Double reactions of a diisocyanate: site density and rate constants from saturated mass gains and an initial rate

1. Model

A diisocyanate OCN–R–NCO of molecular mass M is dosed at constant pressure p and temperature onto an amine-terminated surface. Each link is an addition, –NCO + H₂N– → –NH–CO–NH–, so a bound molecule adds its whole mass.

Densities per area: s of free amine sites, m of dangling (live) NCO ends, b of molecules bound at both ends. Initially s = s₀ and m = b = 0.

Premises:
• Gas molecules cap free sites at the rate Ks, with K = κp. Each capping makes one live end.
• Live ends close onto free sites at the rate k₂ms. The surface is dense and taken as well mixed: every end sees the mean density s.
• Both steps are irreversible, and κ and k₂ do not depend on coverage. There is no other reaction, steric blocking or physisorption.

Then

ds/dt = −Ks − k₂ms,  dm/dt = Ks − k₂ms,  db/dt = k₂ms,  (1)

and s + m + 2b = s₀ at all times.

2. The saturated state

Put a = K/k₂. Since dm/dt = k₂s(a − m), m rises from zero and stays below a. Since ds/dt ≤ −Ks, s ≤ s₀ exp(−Kt), and a long dose uses up the sites. Dividing the first two rate equations removes time:

ds/dm = −(a + m)/(a − m).

Integrate from s = s₀ to s = 0. From here on m is the final density:

s₀ = ∫₀ᵐ (a + m′)/(a − m′) dm′ = −m − 2a ln(1 − m/a).  (2)

The integrand falls as a grows, so m rises with pressure.

High pressure: expanding the logarithm gives s₀ = m + m²/a + …, so m = s₀(1 − s₀/a + …) tends to s₀.
Low pressure: (2) reads 1 − m/a = exp[−(s₀ + m)/(2a)], so m/a tends to 1.

Define the live fraction f = m/s₀, the crossover pressure p* = k₂s₀/κ and u = a/s₀ = p/p*. Then

1 = −f − 2u ln(1 − f/u).  (3)

With z = 1 − f/u this is (−z/2) exp(−z/2) = −½ exp[−(1 + 1/u)/2]. Because 0 < z < 1, the principal branch W₀ of the Lambert function applies:

f(u) = u{1 + 2W₀(−½ exp[−(1 + 1/u)/2])}.  (4)

The density of bound molecules is m + b = (s₀ + m)/2. The saturated mass gain per area is therefore

Γ = Γ∞ [1 + f(p/p*)]/2,  Γ∞ = Ms₀.  (5)

It rises from Γ∞/2, with every molecule bound twice, to Γ∞, with every molecule bound once. Saturated gains depend on κ and k₂ through their ratio, so separating them takes a rate. From (1), the mass grows at the rate MKs, which at t = 0 is

r₀ = Γ∞κp.  (6)

3. Data and problem

The readings are made for this exercise and rounded as data are. The model diisocyanate has M = 160 amu. Each run starts from a fresh surface and receives the same exposure, pt = 50 Pa·s.

p (Pa) | Γ (ng/cm²)
0.3 | 51.8
1 | 58.3
3 | 70.5
10 | 82.4
30 | 90.5

The gains have independent errors of standard deviation σ = 0.5 ng/cm². A separate run at 1 Pa gives r₀ = 19 ± 1 ng/(cm²·s). Pressures and M are taken as error-free.

Find s₀, p*, κ and k₂ with their errors, and the pressure at which the live fraction is 0.8.

4. Two readings leave an ambiguity

The ratio of the gains at a higher and a lower pressure does not contain Γ∞. It exceeds 1 and tends to 1 both as p* → 0 and as p* → ∞. Every value between 1 and its maximum is thus reached at least twice.

The readings at 3 and 30 Pa are reproduced by either of

p* = 4.0 Pa, s₀ = 3.6 nm⁻²;
p* = 70 Pa, s₀ = 5.1 nm⁻².

At 0.3 Pa these predict 51.6 and 67.9 ng/cm². The reading of 51.8 ng/cm² rejects the second.

5. Fit to all readings

Write yᵢ = [1 + f(pᵢ/p*)]/2 and minimise χ² = Σ(Γᵢ − Γ∞yᵢ)²/σ². The model is linear in Γ∞, so at fixed p*

Γ∞ = ΣΓᵢyᵢ/Σyᵢ²,  σ²χ² = ΣΓᵢ² − (ΣΓᵢyᵢ)²/Σyᵢ².  (7)

A numerical search in the one variable ln p* gives p* = 4.19 Pa and Γ∞ = 96.1 ng/cm², with χ² = 2.4 for 3 degrees of freedom. The other parameters follow from

s₀ = Γ∞/M,  κ = r₀/(Γ∞p),  k₂ = κp*/s₀ = Mr₀p*/(Γ∞²p),  (8)

where p is the pressure of the rate run.

The fit to all readings removes the ambiguity left by two, as the plot of the saturated gain (5) against pressure shows. With p* = 4.19 Pa and Γ∞ = 96.1 ng/cm², the curve follows all five readings on its rise from Γ∞/2 towards Γ∞. The rejected solution, with p* = 70 Pa and s₀ = 5.1 nm⁻², passes through the readings at 3 and 30 Pa but misses the other three.

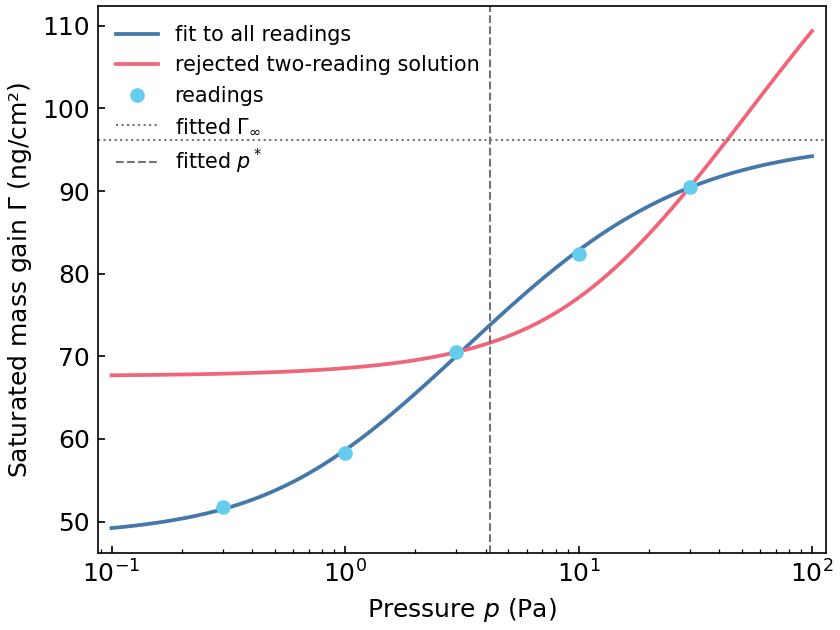

6. How the errors carry through

Let g = df/d ln u. Differentiate (3), and use (3) again to remove the logarithm:

g(u + f)/(u − f) + 1 + f − 2uf/(u − f) = 0,

so that

g = f − (u − f)/(u + f),  h ≡ d ln Γ/d ln p = g/(1 + f).  (9)

Put A = ln Γ∞ and B = ln p*, in fixed units, and work to first order in the errors about the fitted curve. In this section Γᵢ is the fitted gain. A change of parameters shifts it by the fraction δA − hᵢδB. Data errors δΓᵢ, with εᵢ = δΓᵢ/Γᵢ, therefore move the fit to the minimum of

Σwᵢ(εᵢ − δA + hᵢδB)²,  wᵢ = Γᵢ²/σ².

This is a weighted straight-line fit of ε against h. Let Q = Σwᵢ, let ⟨ ⟩ be the mean with weights wᵢ/Q, and let S = Σwᵢ(hᵢ − ⟨h⟩)². Setting both derivatives to zero gives

δB = −Σwᵢ(hᵢ − ⟨h⟩)εᵢ/S,  δA = ⟨ε⟩ + ⟨h⟩δB.  (10)

The εᵢ are independent with variances 1/wᵢ. Hence ⟨ε⟩ has variance 1/Q, and it is uncorrelated with δB because Σwᵢ(hᵢ − ⟨h⟩) = 0. It follows that

var B = 1/S,  var A = 1/Q + ⟨h⟩²/S,  cov(A, B) = ⟨h⟩/S.  (11)

Let ρ be the relative standard error of r₀. By (8), δ ln s₀ = δA, δ ln κ = δ ln r₀ − δA and δ ln k₂ = δ ln r₀ + δB − 2δA, so

var ln κ = ρ² + var A,
var ln k₂ = ρ² + 4/Q + (1 − 2⟨h⟩)²/S.  (12)

The live fraction at a given pressure shifts by −gδB and has the standard error g/√S.

p (Pa) | fitted Γ (ng/cm²) | h | f
0.3 | 51.5 | 0.066 | 0.072 ± 0.005
1 | 58.6 | 0.147 | 0.220 ± 0.013
3 | 70.0 | 0.162 | 0.457 ± 0.017
10 | 82.8 | 0.109 | 0.723 ± 0.014
30 | 90.4 | 0.054 | 0.882 ± 0.007

These give Q = 1.04 × 10⁵, ⟨h⟩ = 0.102 and S = 191.

7. Results

With one standard error, the model's parameters are

s₀ = 3.62 ± 0.03 nm⁻²,
p* = 4.2 ± 0.3 Pa,
κ = 0.198 ± 0.011 Pa⁻¹ s⁻¹,
k₂ = 0.229 ± 0.018 nm²/s.

The relative error is 0.80% for s₀ and 7.2% for p*. By (11) the precision of p* comes from the spread of h among the readings. Since h vanishes at both pressure extremes, readings confined to the two plateaus cannot fix p*. The errors of A and B have the correlation coefficient 0.92: a larger p* lowers every predicted gain, and a larger s₀ compensates.

Saturation check: each further molecule needs a free site, so the mass missing at the end of a dose is at most Ms ≤ Γ∞ exp(−κpt) = 0.005 ng/cm². This is less than σ/10, consistent with the use of (5).

Calibration: a common factor λ in all mass readings, r₀ included, multiplies s₀ by λ and k₂ by 1/λ, and leaves p*, κ and f unchanged. A common factor λ in all pressures multiplies p* by λ and κ by 1/λ, and leaves s₀ and k₂ unchanged.

Target: (3) with f = 0.8 gives u = 3.74, hence p = 16 ± 1 Pa. A longer dose at a lower pressure cannot reach this fraction, because the density of live ends rises monotonically to the limit (2), which is set by the pressure.